# Band-edge exponents and the decay of recursion coefficients

## The chain and its scales

Take a tight-binding Hamiltonian $H$ in an orthonormal basis and a starting orbital $|0\rangle$. The recursion method builds orthonormal states $|n\rangle$ that form a chain,

$$H|n\rangle=b_n|n-1\rangle+a_n|n\rangle+b_{n+1}|n+1\rangle,$$

with $b_0=0$ and the other hoppings positive. Each state is a polynomial in $H$ acting on the first, $|n\rangle=u_n(H)|0\rangle$. The $u_n$ are therefore orthonormal with respect to the local density of states $\rho(E)$ of $|0\rangle$, and $\rho$ fixes every $a_n$ and $b_n$.

Assume a single band with midpoint $E_c$ and full width $W$, normalised to one:

$$\rho(E)\propto(1-x)^\alpha(1+x)^\beta,\qquad x=\frac{E-E_c}{W/2},\qquad -1<x<1.$$

The exponent $\alpha$ belongs to the upper edge and $\beta$ to the lower edge. Normalisation requires $\alpha,\beta>-1$.

Shifting the energy zero shifts $a_n$ and leaves $b_n$ unchanged. The one remaining energy is $W$, so dimensional analysis gives

$$a_n=E_c+\frac W2A_n(\alpha,\beta),\qquad b_n=\frac W2B_n(\alpha,\beta),$$

with pure numbers $A_n$ and $B_n$. The depth needed for a given relative accuracy in $b_n$ is thus independent of $W$. A crossover in $W$ needs a second energy, such as the distance from an edge or $k_BT$.

## Closed form

The orthogonal polynomials of this weight are the Jacobi polynomials. Define

$$s=\alpha+\beta,\quad m=n+\frac s2,\quad C=1-2\alpha^2-2\beta^2,\quad D=\beta^2-\alpha^2.$$

The Jacobi three-term recurrence then reads

$$A_n=\frac{D}{4m(m+1)},\qquad B_n^2=\frac{n(n+\alpha)(n+\beta)(n+s)}{m^2(4m^2-1)}.\tag{1}$$

At the start of the chain, cancel common factors first: $A_0=(\beta-\alpha)/(s+2)$ and $B_1^2=4(\alpha+1)(\beta+1)/[(s+2)^2(s+3)]$.

Substituting $n(n+s)=m^2-s^2/4$ and $(n+\alpha)(n+\beta)=m^2-(\alpha-\beta)^2/4$ separates the constant part:

$$4B_n^2=1+\frac{4Cm^2+D^2}{4m^2(4m^2-1)}.\tag{2}$$

## Deep levels

For $n\gg\max(1,|\alpha|,|\beta|)$, the square root of (2) is $2B_n=1+C/(8m^2)+O(m^{-4})$. Expanding $m$ about $n$ here and in (1) gives

$$b_n=\frac W4\left[1+\frac{1-2\alpha^2-2\beta^2}{8n^2}\left(1-\frac sn\right)+O(n^{-4})\right],$$

$$a_n-E_c=\frac W2\,\frac{\beta^2-\alpha^2}{4n^2}\left[1-\frac{s+1}{n}+O(n^{-2})\right].$$

The limits $a_\infty=E_c$ and $b_\infty=W/4$ are set by the positions of the edges, and the $1/n^2$ tails by their exponents.

The tail of $a_n$ vanishes when $D=0$. The $1/n^2$ tail of $b_n$ vanishes when $C=0$, which leaves a relative deviation $D^2/(32m^4)$ at leading order. Both vanish if and only if $\alpha^2=\beta^2=1/4$, that is, when each edge is a square root or an inverse square root. Equations (1) and (2) then remove the higher orders too: $a_n=E_c$ for $n\ge1$ and $b_n=W/4$ for $n\ge2$. For $\alpha=\beta=1/2$ the entire chain is uniform.

## Small and large exponents

For a symmetric band, $\beta=\alpha$, every $a_n$ equals $E_c$ and (2) reduces to

$$4B_n^2=1+\frac{1/4-\alpha^2}{(n+\alpha)^2-1/4}.\tag{3}$$

The denominator is positive for $n\ge2$. Hence $b_n$ approaches $W/4$ from above for $|\alpha|<1/2$ and from below for $|\alpha|>1/2$.

**Nearly flat band.** Differentiating (3) at $\alpha=0$ gives

$$\frac{b_n(\alpha)}{b_n(0)}=1-\frac{\alpha}{n(4n^2-1)}+O(\alpha^2).$$

The first-order response decays as $n^{-3}$, while the amplitude $C$ of the $1/n^2$ tail changes at second order.

**Weight piled at the edges.** Put $\alpha=-1+\eta$ with $\eta\ll1$. Then

$$b_1=\frac W2(1-\eta+\dots),\qquad b_2=W\sqrt{\frac\eta3}\left(1-\frac{4\eta}{3}+\dots\right).$$

As $\eta\to0$ the first two sites decouple into a dimer with levels $E_c\pm W/2$.

**Weight concentrated at the centre.** For $\alpha\gg n$, expansion in $1/\alpha$ gives

$$b_n^2=n\,b_1^2\left[1-\frac{3(n-1)}{2\alpha}+\dots\right],\qquad b_1^2=\frac{W^2}{4(2\alpha+3)}.$$

The leading term is the Hermite recurrence of a Gaussian with variance $b_1^2$. At fixed $t=n/\alpha$ and large $\alpha$, (3) becomes $4B_n^2\to1-(1+t)^{-2}$. Growth as $\sqrt n$ crosses over to saturation at $n=(\sqrt2-1)\alpha$, where $b_n^2$ reaches half its limit.

The hoppings fall to $b_\infty=W/4$ for $\alpha=0$, equal it throughout for $\alpha=1/2$, and rise to it for larger exponents, the more slowly the larger $\alpha$ is. The figure shows $b_n/b_\infty=2B_n$ from (3) for five symmetric bands, with $n$ treated as continuous; the curves do not depend on $W$. The vertical line marks the crossover $n=(\sqrt2-1)\alpha$ for $\alpha=10$, at $n$ = 4.1.

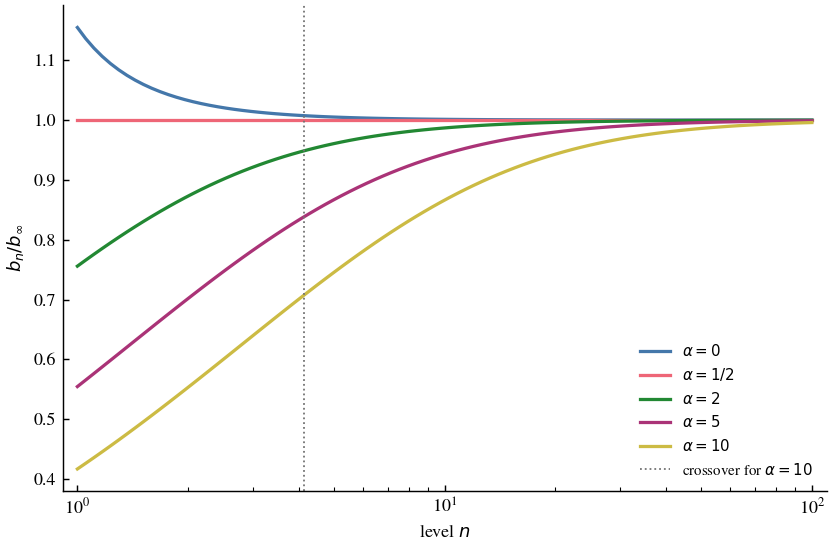

**One large exponent.** For $\alpha\to\infty$ at fixed $\beta$ and $n$, (1) gives

$$a_n\simeq E_c-\frac W2+\frac W\alpha(2n+\beta+1),\qquad b_n\simeq\frac W\alpha\sqrt{n(n+\beta)}.$$

The chain starts near the lower edge, with energy scale $W/\alpha$. At fixed $t$ instead, $A_n\to-(1+2t)^{-2}$, so $a_n$ is halfway to $E_c$ at $n=(\sqrt2-1)\alpha/2$.

## Distance from an edge

Consider an energy $\Delta=\varepsilon W/2$ below the upper edge, with $\varepsilon\ll1$. The polynomials obey

$$B_{n+1}u_{n+1}+A_nu_n+B_nu_{n-1}=(1-\varepsilon)u_n.$$

With $\nu=n+(s+1)/2$, the deep-level expansions combine into

$$B_n+B_{n+1}+A_n=1+\frac{C+2D}{8\nu^2}+O(\nu^{-4}),\qquad C+2D=1-4\alpha^2.$$

The lower-edge exponent has dropped out of the amplitude. Treat $u$ as a smooth function of $\nu$, hold $\varepsilon\nu^2$ fixed and keep terms of order $\nu^{-2}$:

$$\frac{d^2u}{d\nu^2}+\left[2\varepsilon-\frac{\alpha^2-1/4}{\nu^2}\right]u=0.$$

The tail acts as an inverse-square potential that vanishes for $\alpha^2=1/4$. At the lower edge, the substitution $u_n\to(-1)^nu_n$ gives the same equation with $\beta$ in place of $\alpha$.

The Mehler–Heine theorem for Jacobi polynomials selects the Bessel solution

$$u\propto\sqrt\nu\,J_\alpha(z),\qquad z=2\nu\sqrt{\Delta/W}.$$

At fixed $\alpha$ it has two regimes:

- For $z\ll1$, $u\propto\nu^{\alpha+1/2}[1-z^2/(4\alpha+4)+\dots]$, a power law set by the edge exponent.
- For $z\gg1$, $u\propto\cos\omega-[(4\alpha^2-1)/(8z)]\sin\omega+\dots$, with $\omega=z-\alpha\pi/2-\pi/4$. This is a wave on a uniform chain with a phase shift.

A chain cut to $N$ sites has its eigenvalues at the zeros of $u_N$. For large $N$, its highest level therefore lies below the edge by

$$\Delta_N\simeq\frac{W j_\alpha^2}{4[N+(s+1)/2]^2},\tag{4}$$

where $j_\alpha$ is the first positive zero of $J_\alpha$.

## Numbers for a rectangular d band

Model a contact or wiring metal by a rectangular d band, $\alpha=\beta=0$, with an assumed width of 8 eV. The numbers below belong to this model. Five orbitals and two spins give $10/W$, or 1.25 states per eV per atom.

Here $C=1$ and $D=0$, so $a_n=E_c$ and

$$b_n=\frac W2\frac{n}{\sqrt{4n^2-1}}=\frac W4\left[1+\frac1{8n^2}+\frac3{128n^4}+\dots\right].$$

The first two hoppings reproduce the rectangle's central moments, $\mu_2=b_1^2=W^2/12$ and $\mu_4=b_1^2(b_1^2+b_2^2)=W^4/80$. The limit $b_\infty$ is 2 eV, and the table lists the excess $b_n/b_\infty-1$.

| $n$ | $b_n$ (eV) | Excess (%) | Leading term (%) | Two terms (%) |
|---|---|---|---|---|
| 1 | 2.309 | 15.5 | 12.5 | 14.8 |
| 2 | 2.066 | 3.28 | 3.12 | 3.27 |
| 3 | 2.028 | 1.42 | 1.39 | 1.42 |
| 5 | 2.010 | 0.504 | 0.500 | 0.504 |
| 10 | 2.003 | 0.125 | 0.125 | 0.125 |

The second term is $3/(16n^2)$ of the first, and the leading term supplies 81% of the excess already at $n=1$. The excess falls below a tolerance $\tau$ when

$$n>\frac{1}{2\sqrt{1-(1+\tau)^{-2}}}=\frac{1}{\sqrt{8\tau}}\left(1+\frac{3\tau}{4}+\dots\right).$$

For $\tau$ = 0.001, the first such level is $n$ = 12.

For the edge distance, use $j_0$ = 2.405 in (4). The last column below describes a uniform chain with every hopping equal to $W/4$, for which $\Delta_N=W\sin^2[\pi/(2N+2)]$.

| $N$ | $\Delta_N$ by diagonalisation (meV) | Equation (4) (meV) | Uniform chain (meV) |
|---|---|---|---|
| 5 | 375 | 382 | 536 |
| 10 | 104 | 105 | 162 |
| 20 | 27.5 | 27.5 | 44.7 |

As $N\to\infty$, the ratio of the uniform-chain distance to the rectangular-band distance tends to $(\pi/j_0)^2$ = 1.71. The deviations $b_n-W/4$ die out along the chain, yet they change $\Delta_N$ by a factor that persists.

Finally, require $\Delta_N<k_BT$. For $W<2k_BT$ one site suffices, because $\Delta_1=W/2$. For $W\gg k_BT$, (4) gives

$$N>\frac{j_0}{2}\sqrt{\frac{W}{k_BT}}-\frac12.$$

At 300 K, where $k_BT$ is 25.9 meV, the right side is 20.7. Diagonalisation confirms this threshold: $\Delta_N$ exceeds $k_BT$ at $N$ = 20 and drops below it, to 25.0 meV, at $N$ = 21.